# Sideways ejection and the inverse-square profile of an ion track

## Premises

An ion of charge $Ze$ and mass $M$ moves along the $z$ axis. $D(r)$ is the mean energy per unit volume that its secondary electrons deposit at distance $r$ from the axis. Units are SI, $m$ is the electron mass, and the ejection angle $\theta$ is measured from the ion's velocity.

1. The medium is uniform. The ion's speed $v$ is constant and nonrelativistic, and $M\gg m$.
2. The target electrons, of density $n$, are free and at rest. Rutherford's cross section then gives the number of secondaries per unit track length and unit energy,
$$\frac{d^2N}{dz\,dE}=\frac{C}{E^2},\qquad C=\frac{2\pi nZ^2}{mv^2}\left(\frac{e^2}{4\pi\varepsilon_0}\right)^2,$$
up to the largest transfer $W=2mv^2$, with uniform azimuth. Transfers below an assumed cutoff $E_0$ are assigned to the track core and left out of $D$.
3. Each secondary travels in a straight line and loses energy at an assumed constant rate $S$ per unit path. Its range is $E/S$. The fastest has range $R=W/S$, and the core radius is $r_c=E_0/S$.
4. Each secondary leaves sideways: $\theta=\pi/2$.

Premise 4 is the one to be dropped. Premises 1–3 are kept throughout.

## Where the angle enters

An electron of energy $E$ gets as far as the radius $(E/S)\sin\theta$. It crosses a cylindrical shell of thickness $dr$ along a path $dr/\sin\theta$ and leaves there the energy $S\,dr/\sin\theta$. By premise 1 the track is invariant under shifts along $z$, so forward travel does not change the energy that a shell receives per unit length. Summing over the electrons that reach $r$,

$$2\pi r\,D(r)=\int_{E\sin\theta>Sr}\frac{C}{E^2}\,\frac{S}{\sin\theta}\,dE .$$

Put $x=r/R$ and $u=E/W$. Then

$$D=\frac{C}{2\pi r^2}\,g(x),\qquad g(x)=x\int_{u\sin\theta>x}\frac{du}{u^2\sin\theta}. \tag{1}$$

The angle enters twice: in the limits, which select the electrons that arrive, and in the weight $1/\sin\theta$, which sets the deposit of each.

With premise 4 the integral runs from $x$ to $1$, and $g$ becomes $g_0=1-x$:

$$D_0(r)=\frac{C}{2\pi r^2}\left(1-\frac rR\right),\qquad r_c\le r\le R. \tag{2}$$

One factor $1/r$ comes from the circumference of the shell. The other comes from the number of electrons that reach it, $(C/W)(1/x-1)$ per unit length.

## Dropping premise 4

**Angle.** Let the electron receive momentum $\mathbf p$. For $M\gg m$ the ion loses the energy $\mathbf v\cdot\mathbf p$, which must equal $p^2/2m$. Hence $p=2mv\cos\theta$ and

$$E=W\cos^2\theta,\qquad s\equiv\sin\theta=\sqrt{1-u}.$$

The collision that fixes the spectrum thus fixes the angle too. Premise 4 is its limit for $u\to0$; the fastest electron goes straight ahead.

**Reach.** In units of $R$ the radial reach is $u\sqrt{1-u}=s(1-s^2)$. It vanishes at both ends of the spectrum and peaks at $u=2/3$, with the value

$$x_m=\frac{2}{3\sqrt3}.$$

The profile therefore ends at $r_m=x_mR$, which is 0.385 of $R$.

**Limits.** For $x<x_m$ the electrons that arrive have $s_-<s<s_+$, where $s_\pm$ are the two positive roots of $s(1-s^2)=x$. The substitution $s=(2/\sqrt3)\sin\psi$ turns this cubic into $x_m\sin3\psi=x$, so

$$s_-=\frac{2}{\sqrt3}\sin\varphi,\qquad s_+=\frac{2}{\sqrt3}\sin\left(\frac\pi3-\varphi\right),\qquad \varphi=\frac13\arcsin\frac{x}{x_m}.$$

The energy limits are $u_1=x/s_+$ and $u_2=x/s_-$. Since $u_1>x$, the cutoff $E_0$ does not enter for $r\ge r_c$.

**Integral.** With $u=1-s^2$ and $du=-2s\,ds$, equation (1) reads

$$g=x\int_{s_-}^{s_+}\frac{2\,ds}{(1-s^2)^2}=x\left[\frac{s}{1-s^2}+\operatorname{artanh}s\right]_{s_-}^{s_+}.$$

At both limits $x/(1-s^2)=s$. Therefore

$$g(x)=s_+^2-s_-^2+x\left(\operatorname{artanh}s_+-\operatorname{artanh}s_-\right). \tag{3}$$

This holds under premises 1–3 for $r_c\le r\le r_m$. Beyond $r_m$, $g=0$.

## The first correction

For small $x$, iteration of the cubic gives

$$s_-=x+O(x^3),\qquad s_+=1-\frac x2-\frac{3x^2}{8}+O(x^3).$$

The terms of (3) that contain $s_+$ are then

$$s_+^2=1-x-\frac{x^2}{2}+O(x^3),$$

$$\operatorname{artanh}s_+=\frac12\ln\frac{s_+(1+s_+)^2}{x}=\frac12\ln\frac4x-\frac x2+O(x^2).$$

The two terms in $s_-$ contribute $-x^2$ each. Collecting,

$$g(x)=1-x+\frac x2\ln\frac4x-3x^2+O(x^3). \tag{4}$$

The first correction to (2) is the third term:

$$\boxed{\;\Delta D=\frac{C}{4\pi rR}\,\ln\frac{4R}{r}\;}\qquad r_c\le r\ll R. \tag{5}$$

It can be traced to the places where the angle entered.

- **Weight.** Slanted paths deposit more in each shell. They add $x\int_x^1(1/s-1)\,du/u^2=\tfrac x2\left[1+\ln(4/x)\right]+O(x^2)$. The logarithm arises because $1/s-1=u/2+O(u^2)$, which leaves an integral of $du/u$.
- **Lower limit.** An electron needs slightly more energy to reach $r$. This adds $x/u_1-1=-x/2+O(x^2)$.
- **Upper limit.** The fastest electrons stay too close to the axis. Their loss is $2x^2$ in leading order and does not affect (5).

Two consequences follow from (4). As $x\to0$, $g\to1$, so the inverse-square law and its coefficient $C/2\pi$ survive. But $\tfrac x2\ln(4/x)$ exceeds $x$ for $\ln(4/x)>2$, that is, for $x$ below 0.541, which covers the whole profile. The first correction is thus larger than the term $-r/R$ kept in (2), and has the opposite sign.

## Energy balance

The secondaries carry the energy $L=C\ln(W/E_0)$ per unit track length, whatever their angles. An electron of reach $us>x$ deposits the fraction $1-x/(us)$ of its energy beyond $r$. For $r_c\le r\le r_m$ the energy per unit length deposited beyond $r$ is

$$Q=C\int_{u_1}^{u_2}\left(1-\frac{x}{us}\right)\frac{du}{u}=C\left[\ln\frac{s_+}{s_-}-g(x)\right].$$

Sideways ejection gives instead $Q_0=C\left[\ln(1/x)-1+x\right]$. With the expansions above,

$$Q_0-Q=C\left\{\frac x2\left[1+\ln\frac4x\right]+O(x^2)\right\}. \tag{6}$$

Since $L$ is unchanged, $Q_0-Q$ is the extra energy inside $r$. The forward tilt moves energy toward the axis.

## Size for a helium ion in a gate stack

A bare helium ion ($Z=2$, $M$ = 4 amu) of kinetic energy 6 MeV crosses a gate stack at normal incidence. The silicon dioxide layer has thickness $t$ = 5 nm.

The oxide is represented by a model medium with three assumed parameters: $n$ = 700 nm⁻³, $S$ = 20 eV/nm and $E_0$ = 50 eV. The numbers below belong to this model.

To meet premise 1, the neighbouring layers are assigned the same parameters. A secondary advances at most $Ru^{3/2}\le R$ along $z$, so the stack is taken to extend at least $R$ upstream of the oxide.

The scales are:

- $W$ = 3.29 keV and $C$ = 22.2 eV/nm;
- $r_c$ = 2.50 nm and $R$ = 165 nm;
- $r_m$ = 63.3 nm.

The table compares the first correction (5) with the full change from (3), both relative to $D_0$.

| $r$ (nm) | $x$ | $D_0$ (eV/nm³) | $\Delta D/D_0$ (%) | $g/g_0-1$ (%) |
|---|---|---|---|---|
| 3 | 0.0182 | 0.385 | 5.0 | 4.9 |
| 10 | 0.0608 | 0.0331 | 13.5 | 12.3 |
| 20 | 0.122 | 0.00775 | 24.2 | 18.8 |
| 40 | 0.243 | 0.00167 | 45.0 | 16.1 |
| 60 | 0.365 | 6.23 × 10⁻⁴ | 68.7 | -41.9 |

**Range of the first correction.** In (4) the second-order term has $6x/\ln(4/x)$ times the magnitude of the first correction. This ratio stays below a tenth out to $r$ = 11.2 nm. In each row of the table, (5) lies above the full change.

**Shape.** By (3), the excess over $D_0$ peaks at 20.6 % at $r$ = 28.5 nm. It changes sign at 50.4 nm, and the density falls to zero at $r_m$. These radii are fixed fractions of $R=W/S$. They scale with the ion's energy and with $1/S$, and do not depend on $n$.

How far does the profile depart from the inverse-square law? The figure shows $g=2\pi r^2D/C$, which that law would hold at 1, from $r_c$ to $r_m$ for the helium ion with $R$ = 165 nm. Near the axis the full result (3) follows the corrected profile $D_0+\Delta D$, but farther out it bends away, crosses the sideways line $g_0$ at 50.4 nm and falls steeply to zero at $r_m$ = 63.3 nm, a drop that the first correction misses entirely.

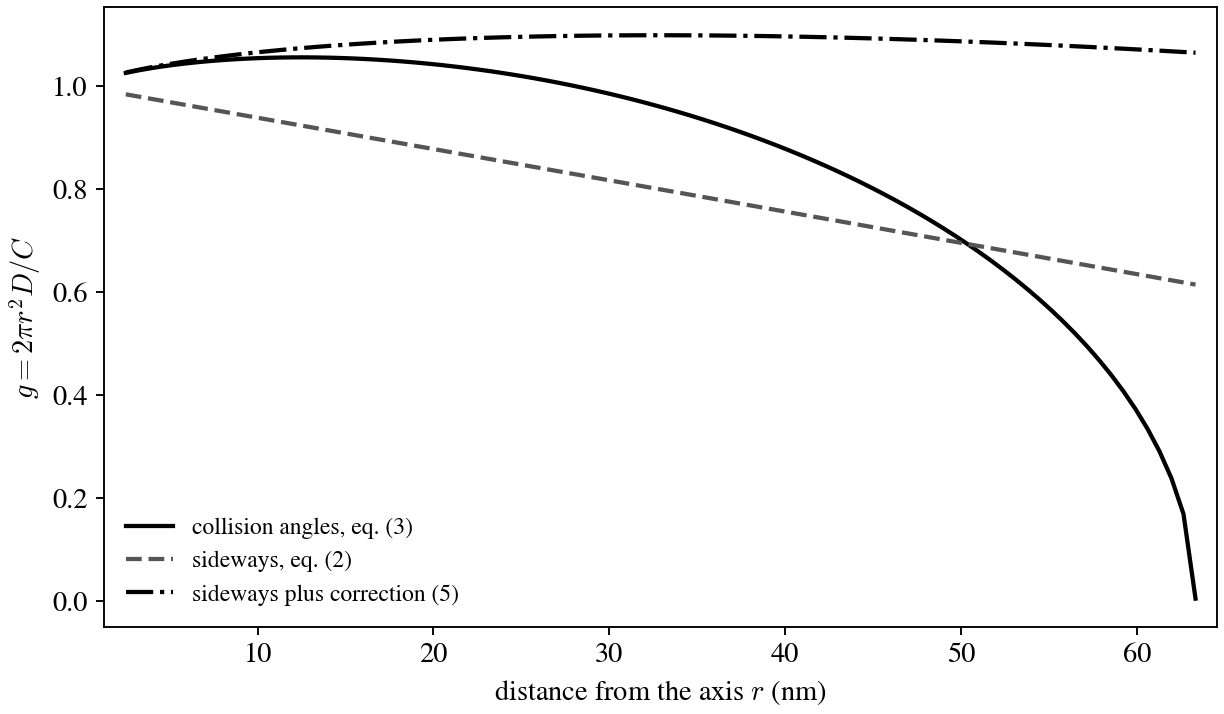

**Energy in the oxide.** The secondaries deposit $tL$ = 464 eV in the layer. Sideways ejection puts 355 eV of this outside the core, and the true collision angles put 349 eV there. The core thus gains 5.49 eV, against 5.53 eV from the leading term of (6). Sideways ejection also places $tQ_0(x_m)$ = 37.6 eV, or 8.1 % of the total, beyond $r_m$. With the collision angles all of that energy is deposited inside $r_m$.